# Double exchange in DMFT: how do hopping, doping, spin anisotropy and a field change $T_c$ and the bandwidth?

## Question

I am modelling a manganite-type metal by one band of electrons, coupled by an infinite Hund exchange to classical core spins that have no other interaction. The lattice is a Bethe lattice of coordination $Z\to\infty$ with hopping $t_*/\sqrt Z$, so the bare band is a semicircle of half-width $D=2t_*$. I assume $D$ = 0.8 eV and take $n=1-x$ electrons per site with $x$ = 0.3.

Which way, and how far, do the Curie temperature and the bandwidth move if I

1. multiply the hopping by 1.05,
2. change $x$ to 0.2 or 0.4,
3. confine the core spins to a plane or to an axis?

And how much do the magnetisation and the bandwidth respond to 5 T at 450 K, if the field acts on the core spins alone, with an assumed moment $M$ = 3 $\mu_B$?

## Answer

**Conventions.** I set $k_B=1$, measure energies from the local level of an electron parallel to its core spin, and consider spatially uniform states. The angle $\theta$ is measured from the magnetisation axis, and $m=\langle\cos\theta\rangle$. The core spins have $d=3$, $2$ or $1$ components, with that axis among the allowed directions, so $\langle\cos^2\theta\rangle=1/d$ in the paramagnet. By $T_c$ I mean the temperature at which the paramagnet becomes unstable against a small $m$. All numbers are the model's.

### The self-consistency and its two limits

At infinite Hund coupling each site offers one state, with weight $(1+\sigma\cos\theta)/2$ in spin $\sigma=\pm1$. The neighbours supply a hybridisation $t_*^2G_\sigma$, diagonal in spin because the transverse spin components average to zero. Projecting it on the allowed state gives, at complex energy $z$,

$$g_\theta=\frac1{z-t_*^2(G_++G_-\cos\theta)},\qquad G_\sigma=\Big\langle\frac{1+\sigma\cos\theta}{2}\,g_\theta\Big\rangle,\tag1$$

where $G_\pm=(G_\uparrow\pm G_\downarrow)/2$. At fixed $\theta$ the electrons are free and can be integrated out. The average therefore has the weight $e^{-\Omega(\theta)/T}$, with

$$\Omega(\theta)=-T\sum_l\ln\!\big[-1/g_\theta(z_l)\big]-b\cos\theta+\text{const}.\tag2$$

Here $z_l=\mu+i(2l+1)\pi T$, $\mu$ is the chemical potential and $b=MB$.

- **Saturated ferromagnet.** With $\cos\theta=1$, (1) gives $G_\downarrow=0$ and $G_\uparrow=1/(z-t_*^2G_\uparrow)$. This is a half-metal with a semicircular band of half-width $D$.
- **Paramagnet.** With $G_-=0$, the function $g=2G_+$ obeys $g=1/(z-t_*^2g/2)$. This is a semicircle of half-width $W=D/\sqrt2$ = 0.566 eV, independent of $x$ and $d$.

Between these limits, insert the large-$z$ forms $G_+\simeq1/2z$ and $G_-\simeq m/2z$ into (1). The result is $G_\uparrow+G_\downarrow=1/z+w^2/z^3+\dots$, so the root-mean-square width of the band is

$$w=\frac W2\sqrt{1+m^2}.\tag3$$

### First by reasoning

Order widens the band and thereby lowers the kinetic energy. Write the paramagnetic band energies as $\varepsilon=-W\cos\varphi$ with $0\le\varphi\le\pi$, so that the density of states is $(2/\pi)\sin^2\varphi\,d\varphi$. Filling it up to $\varphi_F$ gives

$$n=\frac{\varphi_F-\sin\varphi_F\cos\varphi_F}{\pi},\qquad E=-\frac{2W}{3\pi}s_F^3,\qquad s_F=\sin\varphi_F.\tag4$$

The saturated band is $\sqrt2$ times wider at the same filling. Ordering thus gains $\Delta E=(\sqrt2-1)|E|$, which is 42.3 meV per site at the reference point.

A molecular field $h$ produces $m=h/(dT)$ to first order. Taking $h\propto m\,\Delta E$ as a trial form gives the estimate $T_c\propto\Delta E/d$, and with (3) four predictions:

1. **More hopping** raises $W$ and $T_c$ in proportion.
2. **Doping** towards $x=1/2$, where $s_F=1$, raises $T_c$. Doping away from it lowers $T_c$.
3. **Confining the spins** raises $T_c$, by an estimated factor $3/2$ for a plane and $3$ for an axis.
4. **A field** above $T_c$ induces $m\propto B$ and widens the band in proportion to $B^2$.

### Then by calculation

Expand (1) to first order in $m$. Both $G_+$ and $\mu$ at fixed $n$ are even in $m$ and keep their paramagnetic values. From $G_-=\tfrac12\langle g_\theta\cos\theta\rangle$,

$$G_-=\frac12\Big(gm+\frac{t_*^2g^2}{d}G_-\Big)\quad\Rightarrow\quad G_-=\frac{gm/2}{1-u^2/d},\qquad u=\frac{t_*g}{\sqrt2}.$$

Equation (2) becomes $\Omega=-(h+b)\cos\theta+\text{const}$, with $h=-T\sum_l t_*^2gG_-$. Inserting $G_-$ gives $h=d\,\Theta\,m$, where

$$\Theta(T)=-T\sum_l\frac{u^2}{d-u^2}.$$

The condition $m=(h+b)/(dT)$ then yields

$$m=\frac{b}{d\,[T-\Theta(T)]},\qquad T_c=\Theta(T_c).\tag5$$

The summand is analytic off the band, where $|u|<1$, and falls as $z^{-2}$. Contour integration therefore replaces $-T\sum_l$ by $\pi^{-1}\int d\varepsilon\,f(\varepsilon)\,\mathrm{Im}$, with $f$ the Fermi function. Just above the band $u=-e^{i\varphi}$, and

$$\mathrm{Im}\frac{u^2}{d-u^2}=\frac{\sin\varphi\cos\varphi}{2(\sin^2\varphi+\kappa^2)},\qquad\kappa=\frac{d-1}{2\sqrt d}.$$

Hence $T_c$ and $\mu$ follow from the pair

$$T_c=\frac W{2\pi}\int_0^\pi\frac{f\,\sin^2\varphi\cos\varphi}{\sin^2\varphi+\kappa^2}\,d\varphi,\qquad n=\frac2\pi\int_0^\pi f\,\sin^2\varphi\,d\varphi,\tag6$$

with $f$ evaluated at $\varepsilon=-W\cos\varphi$ and $T=T_c$. Replacing $f$ by a step and substituting $s=\sin\varphi$ gives the closed form

$$T_c^{(0)}=\frac W{2\pi}\int_0^{s_F}\frac{s^2\,ds}{s^2+\kappa^2}=\frac W{2\pi}\Big(s_F-\kappa\arctan\frac{s_F}{\kappa}\Big).\tag7$$

For $d=1$ this is $Ws_F/2\pi$.

Each row below changes one thing from the reference, which has $d=3$ and $x$ = 0.3. The ratios are relative to that reference.

| Case | Estimated ratio, from $\Delta E/d$ | $T_c^{(0)}$ from (7), K | $T_c$ from (6), K | Ratio from (6) |
|---|---|---|---|---|
| Reference | 1 | 373 | 368 | 1 |
| Hopping × 1.05 | 1.05 | 391 | 386 | 1.05 |
| $x$ = 0.2 | 0.78 | 315 | 311 | 0.85 |
| $x$ = 0.4 | 1.13 | 403 | 398 | 1.08 |
| Plane, $d=2$ | 3/2 | 542 | 529 | 1.44 |
| Axis, $d=1$ | 3 | 990 | 937 | 2.55 |

### Reading the four responses

**Hopping.** Equations (6) contain $T_c$ and $\mu$ through $T_c/W$ and $\mu/W$ alone. At fixed filling $T_c$ is therefore proportional to $D$, with $T_c/D$ = 0.0396 at the reference point. The stated increase adds 18 K to $T_c$ and 28 meV to $W$.

**Doping.** Going to $x$ = 0.2 lowers $T_c$ by 57 K, and going to $x$ = 0.4 raises it by 31 K. The signs are the predicted ones, but both shifts are smaller than estimated. To see why, put $s=s_Fv$ in (7):

$$\frac{T_c^{(0)}}{\Delta E}\propto\int_0^1\frac{v^2\,dv}{s_F^2v^2+\kappa^2}.$$

This ratio falls as $s_F$ grows, which offsets part of the change in $\Delta E$. Equation (7) itself increases with $s_F$, so it is symmetric under $x\to1-x$ and peaks at $x=1/2$, where it gives 413 K.

**Anisotropy.** Lowering $d$ from 3 to 2 to 1 lowers $\kappa$ from $1/\sqrt3$ to $1/\sqrt8$ to $0$. The integrand of (7) grows at every $s$, so $T_c^{(0)}$ rises at every partial filling although the paramagnetic band is unchanged. At this filling the gains fall short of $3/2$ and $3$. The estimate took the molecular field to be independent of $d$, whereas $G_-$ carries the factor $1/(1-u^2/d)$.

The closed form (7) contains both the doping and the anisotropy response, and the figure plots it against $x$ for $d=3$, $2$ and $1$ at $D$ = 0.8 eV. Each curve is symmetric about its maximum at $x=1/2$, and confining the spins raises it at every filling. The points are the tabulated solutions of (6) at this $D$, which keep the full Fermi function and lie below the curves by at most 5.3 %, the value for the axis.

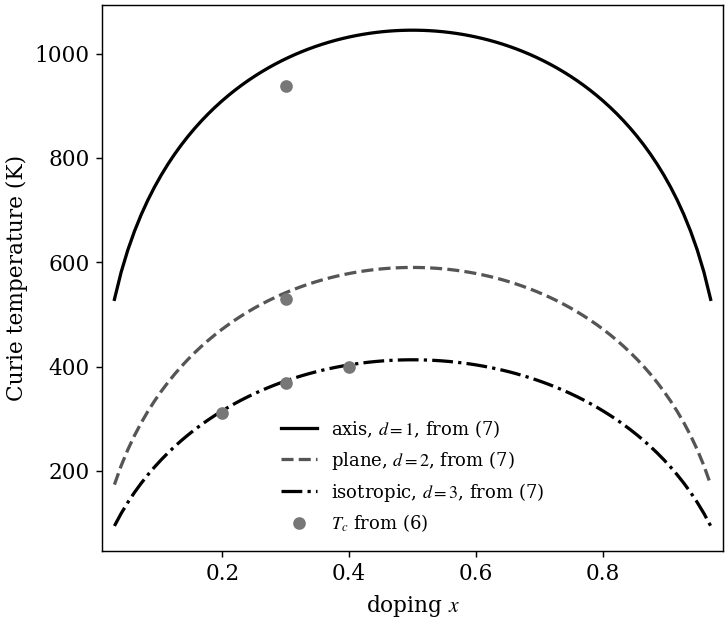

**Field.** At 450 K, with $\mu$ adjusted to keep the filling, the first integral in (6) gives $\Theta$ = 365 K. To first order in $B$, equation (5) with $d=3$ gives $m$ = 0.040. This is $T/(T-\Theta)$ = 5.3 times the response of free core spins.

By (3), the relative increase of $w$ is $m^2/2$ to leading order, or 0.078 %. It is the same for either direction of the field, and to this order it quadruples when $B$ doubles. Full alignment, $m=1$, sets its upper limit at $\sqrt2-1$, or 41 %.